MOLTEN Li,K//F,Cl IN THE QUADRUPLET QUASI-CHEMICAL MODEL: SOLUTION KEY

CONVENTIONS

A = Li⁺, B = K⁺, X = F⁻, Y = Cl⁻. Charges q are magnitudes, so each equals 1 here; the charge condition is derived for general q. Cations and anions occupy separate sublattices.

A quadruplet holds two cations and two anions at the corners of a square. Cations face each other across the diagonal, so each cation touches both anions and the square has four cation–anion sides. The nine kinds are A₂X₂, B₂X₂, A₂Y₂, B₂Y₂, ABX₂, ABY₂, A₂XY, B₂XY and ABXY.

n(Q) is the amount of kind Q, n_q is the total and X(Q) = n(Q)/n_q. ν_i(Q) is the number of ions i in Q, and Z_i(Q) is the coordination number of i in Q. The ion balance is

n_i = Σ_Q ν_i(Q) n(Q)/Z_i(Q).  (1)

X(A/X) is the fraction of A–X pairs among all cation–anion pairs. Each such pair belongs to ζ quadruplets, with the same ζ for all pairs, so the amount of pairs is n_p = 4n_q/ζ. Y_A is the fraction of cation corners held by A, and Y_X is the fraction of anion corners held by X. The mole fraction x_i is taken within the sublattice of i.

RESULT TO BE SHOWN

(a) Neutrality for all quadruplet amounts requires, in each ABXY,
q_A/Z_A + q_B/Z_B = q_X/Z_X + q_Y/Z_Y,
and the same rule with repeated letters in the other kinds.

(b) X(A/X) = X(A₂X₂) + X(ABX₂)/2 + X(A₂XY)/2 + X(ABXY)/4.

(c) With zero exchange energies, X(ABXY) = 4Y_A Y_B Y_X Y_Y and the configurational entropy is Temkin's,
S_T = −R(n_A ln x_A + n_B ln x_B + n_X ln x_X + n_Y ln x_Y).

(d) With X as the single anion, the model becomes the cation–cation pair model.

For (c) and (d) one common Z is used for all ions and quadruplets. With unit charges this satisfies (a), since both sides equal 2/Z. Equation (1) then gives Z(n_A + n_B) = 2n_q and Y_i = x_i.

Zero exchange energies means that the Gibbs energy of each quadruplet, apart from mixing entropy, is a sum of ion terms, g(Q) = Σ_i ν_i(Q) h_i/Z. This covers both A/X + B/Y → A/Y + B/X and the formation of mixed quadruplets. By (1), Σ n(Q)g(Q) = Σ n_i h_i, which is fixed by the composition.

ROUTE 1: MAXIMUM OF THE QUADRUPLET ENTROPY

Step 1, charge. Insert (1) into the net charge:

Σ_cations q_i n_i − Σ_anions q_i n_i = Σ_Q n(Q) C(Q),
C(Q) = Σ_cations q_i ν_i/Z_i − Σ_anions q_i ν_i/Z_i.

The n(Q) can be varied independently. If the sum vanishes for all of them, its derivative with respect to each n(Q) vanishes, so C(Q) = 0. For Q = ABXY this is (a).

Step 2, pairs. Label the corners: cations a, b and anions x, y. Let p(a,b;x,y) be the probability of a labelled quadruplet, with equivalent labellings equally likely. Then p = X(Q)/g(Q)*, where the multiplicity g* is 1 for A₂X₂, 2 for ABX₂ or A₂XY, and 4 for ABXY. By symmetry the four sides are equivalent, so X(A/X) is the marginal

X(A/X) = Σ_b Σ_y p(A,b;X,y)
= p(A,A;X,X) + p(A,B;X,X) + p(A,A;X,Y) + p(A,B;X,Y).

Substituting p = X(Q)/g* gives (b). Summing over the anions gives X(A/X) + X(A/Y) = Y_A.

Step 3, entropy. The model defines its entropy by a correction for pairs and a further correction for quadruplets:

S = S_T − R n_p Σ X(i/k) ln[X(i/k)/(Y_i Y_k)] − R n_q Σ_Q X(Q) ln[X(Q)/X°(Q)],
X°(Q) = g* × (product of the four side fractions)/(product of the four corner fractions).

For example,
X°(ABXY) = 4 X(A/X) X(B/X) X(A/Y) X(B/Y)/(Y_A Y_B Y_X Y_Y).

Define two measures of correlation, writing p_a, p_x for corner fractions and p_ax for side fractions:

K₂ = Σ p_ax ln[p_ax/(p_a p_x)],
K₄ = Σ p ln[p/(p_a p_b p_x p_y)].

In the quadruplet term, dividing each side fraction by its two corner fractions uses each corner twice. The term therefore equals K₄ − 4K₂. With n_p = 4n_q/ζ,

S = S_T − R n_q D,  D = K₄ − 4(1 − 1/ζ)K₂.  (2)

Step 4, sign of D. Consider the chain a–x–b–y and the distribution

r = p_ax p_bx p_by/(p_x p_b).

Its sum over all corners is 1. Gibbs' inequality, Σ p ln(p/r) ≥ 0, becomes K₄ − 3K₂ ≥ 0. Hence

D = (K₄ − 3K₂) + (4/ζ − 1)K₂ ≥ 0 for ζ < 4.

D = 0 requires K₂ = 0 and then K₄ = 0, which means p = p_a p_b p_x p_y.

The condition on ζ is needed. For equal amounts of A₂X₂ and B₂Y₂ and nothing else, K₄ = 3 ln 2 and K₂ = ln 2, so D = (4/ζ − 1) ln 2. This is negative for ζ > 4, and the separated distribution would then have more model entropy than the random one.

Step 5, random limit. At fixed composition and zero exchange energies, minimum Gibbs energy means maximum S. For ζ < 4 this is D = 0, hence S = S_T. The four labellings of ABXY each have probability Y_A Y_B Y_X Y_Y, so X(ABXY) = 4Y_A Y_B Y_X Y_Y. This proves (c).

Step 6, single anion. Set Y_X = 1. Then X(A/X) = Y_A and X(B/X) = Y_B, so the pair correction vanishes. The reference fractions become

X°(A₂X₂) = Y_A⁴/Y_A² = Y_A²,
X°(B₂X₂) = Y_B²,
X°(ABX₂) = 2Y_A²Y_B²/(Y_A Y_B) = 2Y_A Y_B.

Rename the three kinds AA, BB and AB:

S = −R(n_A ln x_A + n_B ln x_B) − R[n_AA ln(X_AA/Y_A²) + n_BB ln(X_BB/Y_B²) + n_AB ln(X_AB/(2Y_A Y_B))].  (3)

This is the entropy of the pair model, and ζ has dropped out.

Let AA + BB → 2AB have the exchange energy Δg, which adds n_AB Δg/2 to the Gibbs energy. At fixed composition, dn_AA = dn_BB = −dn_AB/2. The stationary condition is

Δg/2 + RT[ln(X_AB/2) − ½ ln(X_AA X_BB)] = 0,
X_AB²/(X_AA X_BB) = 4 exp(−Δg/RT).  (4)

This proves (d).

ROUTE 2: DIRECT COUNTING OF ARRANGEMENTS

Step 1, charge. Add one mole of ABXY to a neutral melt. By (1) this brings in 1/Z_A mole of A, 1/Z_B of B, 1/Z_X of X and 1/Z_Y of Y. If the addition crosses an electric potential difference φ, the electrical work is

Fφ(q_A/Z_A + q_B/Z_B − q_X/Z_X − q_Y/Z_Y).

The melt is neutral before and after, so no net charge crossed and the work is zero for every φ. The bracket vanishes, which is (a). The other kinds follow in the same way.

Step 2, pairs. Since each cation touches each anion of its quadruplet, Q has ν_A ν_X sides of type A–X. This number is 4 for A₂X₂, 2 for ABX₂, 2 for A₂XY, 1 for ABXY and 0 for the rest. Each pair is counted ζ times, both in the number of A–X pairs and in the total. The factor ζ cancels, and

X(A/X) = Σ_Q X(Q) ν_A ν_X/4,

which is (b).

Step 3, random limit. Let each sublattice have N sites. With zero exchange energies all arrangements have the same energy and are equally likely. Their number is

W = [N!/(N_A! N_B!)] × [N!/(N_X! N_Y!)].

Stirling's formula gives, per site in the limit of large N,

ln W/N = −x_A ln x_A − x_B ln x_B − x_X ln x_X − x_Y ln x_Y.

Multiplication by R gives Temkin's entropy for one mole of cations and one mole of anions.

The two cation corners of a quadruplet are different sites. They hold one A and one B with probability 2N_A N_B/[N(N − 1)], which tends to 2Y_A Y_B. The anion corners hold one X and one Y with a probability that tends to 2Y_X Y_Y. The sublattices are filled independently, so the mean fraction is X(ABXY) = 4Y_A Y_B Y_X Y_Y. This proves (c) without the entropy expression of Route 1.

Step 4, single anion. The anion sublattice now has one arrangement, and each quadruplet is a link between two cations. Give every cation Z link ends and join the ends two by two in all possible ways. There are M = ZN ends, of which M_A = ZN_A and M_B = ZN_B belong to A and B. The number of joinings with N_AA, N_BB and N_AB links is

m = M_A! M_B!/(2^(N_AA + N_BB) N_AA! N_BB! N_AB!),

and the number of all joinings is M!/(2^(M/2) (M/2)!). Averaged over the joinings, the number of ion arrangements with the given links is

W' = [N!/(N_A! N_B!)] × m × 2^(M/2) (M/2)!/M!.

Write L = M/2 for the number of links. Stirling's formula turns the last factors into

−L(X_AA ln X_AA + X_BB ln X_BB + X_AB ln X_AB) + N_AB ln 2 + 2L(Y_A ln Y_A + Y_B ln Y_B).

With 2L Y_A = 2N_AA + N_AB and 2L Y_B = 2N_BB + N_AB, this is

−N_AA ln(X_AA/Y_A²) − N_BB ln(X_BB/Y_B²) − N_AB ln[X_AB/(2Y_A Y_B)].

Together with the ion factor this is (3).

For the equilibrium, replace one AA and one BB link by two AB links. The count m changes by the factor 4N_AA N_BB/[(N_AB + 1)(N_AB + 2)], and the Boltzmann weight changes by exp(−Δg/RT). At the most probable distribution of a large system the product of the two factors is 1, which is (4). This proves (d).

NUMERICAL ANSWERS

Charge condition. For a model LiKFCl quadruplet with assumed Z_Li = 4, Z_K = 6 and Z_F = 5, condition (a) gives 1/Z_Cl = 1/Z_Li + 1/Z_K − 1/Z_F, hence Z_Cl = 4.62.

Random limit. Return to a common Z and take Y_Li = 0.4 and Y_F = 0.3, so Y_K = 0.6 and Y_Cl = 0.7. The quadruplet fractions are

Li₂F₂: 0.0144
K₂F₂: 0.0324
Li₂Cl₂: 0.0784
K₂Cl₂: 0.1764
LiKF₂: 0.0432
LiKCl₂: 0.2352
Li₂FCl: 0.0672
K₂FCl: 0.1512
LiKFCl: 0.2016

Rule (b) gives X(Li/F) = 0.1200, equal to Y_Li Y_F. Temkin's entropy is 10.7 J/K for one mole of cations and one mole of anions.

Single anion. Take Li,K//F with the same Y_Li at 1000 K, an assumed Δg = −4 kJ/mol and an assumed common Z = 6. Inserting X_AA = Y_A − X_AB/2 and X_BB = Y_B − X_AB/2 into (4) gives

X_AB = 4Y_A Y_B/(1 + ξ),  ξ = √(1 + 4Y_A Y_B[exp(Δg/RT) − 1]).

The model value is X_AB = 0.535, above the random value 2Y_A Y_B = 0.480. Equation (3) gives a configurational entropy of 5.43 J/K per mole of cations, below the random value of 5.60 J/K.

A negative Δg lifts X_AB above the random curve at every mixed composition, and a positive Δg lowers it; for the most negative Δg the curve has nearly straight sides and a peak at equal amounts of Li and K. Plotted is X_AB from the formula above against Y_Li for Li,K//F at 1000 K, with Δg held fixed along each curve. The values of Δg other than −4 kJ/mol are chosen for comparison.

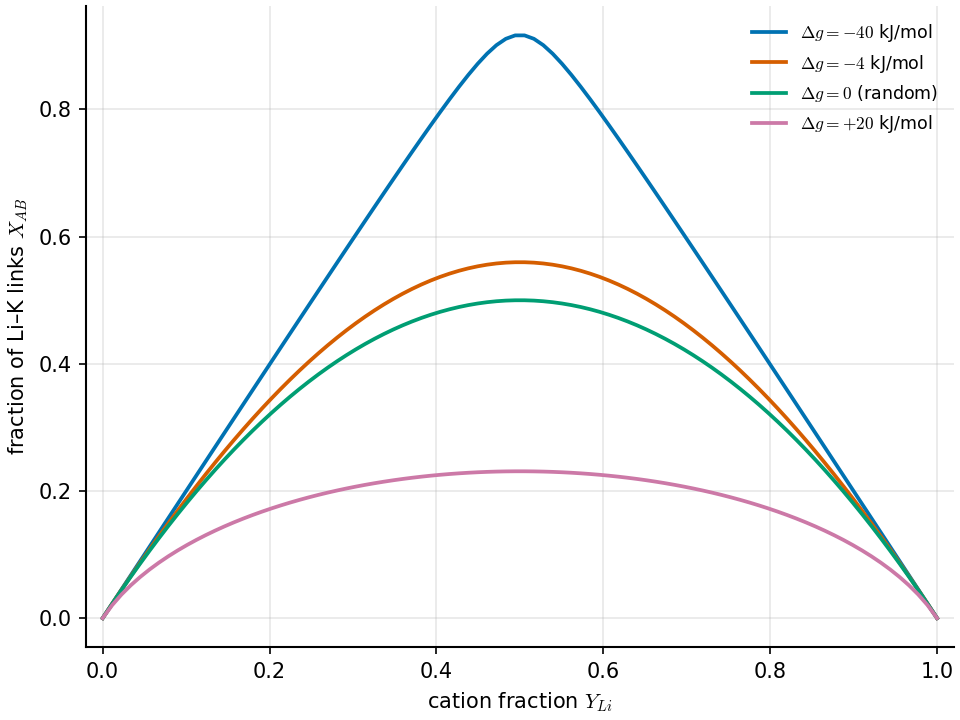

WHAT EACH ROUTE ASSUMES

Both routes assume separate sublattices, the balance (1), a common ζ in (b), and a common Z with unit charges in (c) and (d).

Route 1 assumes that the quadruplet amounts can be varied independently and takes the quadruplet entropy as the definition of the model. Its proof that the random state is the maximum needs ζ < 4. Its reduction to a single anion holds for any ζ.

Route 2 assumes equally likely arrangements for (c) and a large number of sites. It needs neither the quadruplet entropy nor a bound on ζ. For (d) it assumes that the links between cations are averaged over all joinings of their ends, with Z ends on each cation.